# Doping, length, gap and temperature in graphene channels

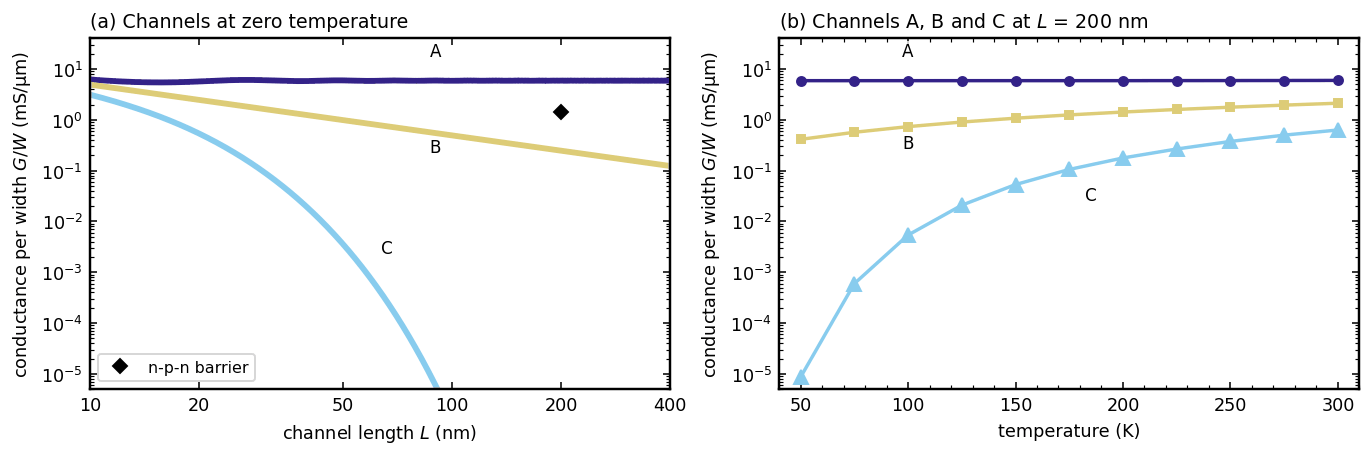

The curves are calculated for clean, ballistic graphene between heavily doped contacts. A is doped to 0.1 eV, B is neutral, and C sits at the middle of a 0.1 eV band gap.

1. **A is nearly flat in (a).** Doping sets the number of open modes per width, and only the contacts reflect them. Length merely shifts the interference of these reflections: a slight ripple.

2. **B is straight, losing one decade per decade of length.** Neutral graphene has no length scale of its own, so only $L$ can set the range of transverse wavenumbers that get through.

3. **C starts close to B, then plunges.** Inside the gap waves decay, and the current falls by a factor e about every $0.658\ \text{eV nm}/0.1\ \text{eV}\approx 7$ nm. Beyond a few such lengths, the gap outweighs everything else.

4. **The diamond lies well above B.** Reversing the carriers' sign in mid-channel blocks less than removing them: oblique waves decay only around the two sign changes, not along the whole channel.

5. **In (b), warming barely moves A, but lifts C by almost five decades.** At 300 K, $k_BT\approx 26$ meV, about half the 50 meV from mid-gap to the band edge, so excited carriers abound. Compare the A–C distance: nearly six decades at 50 K, about one at 300 K. The gap is a strong switch only in the cold.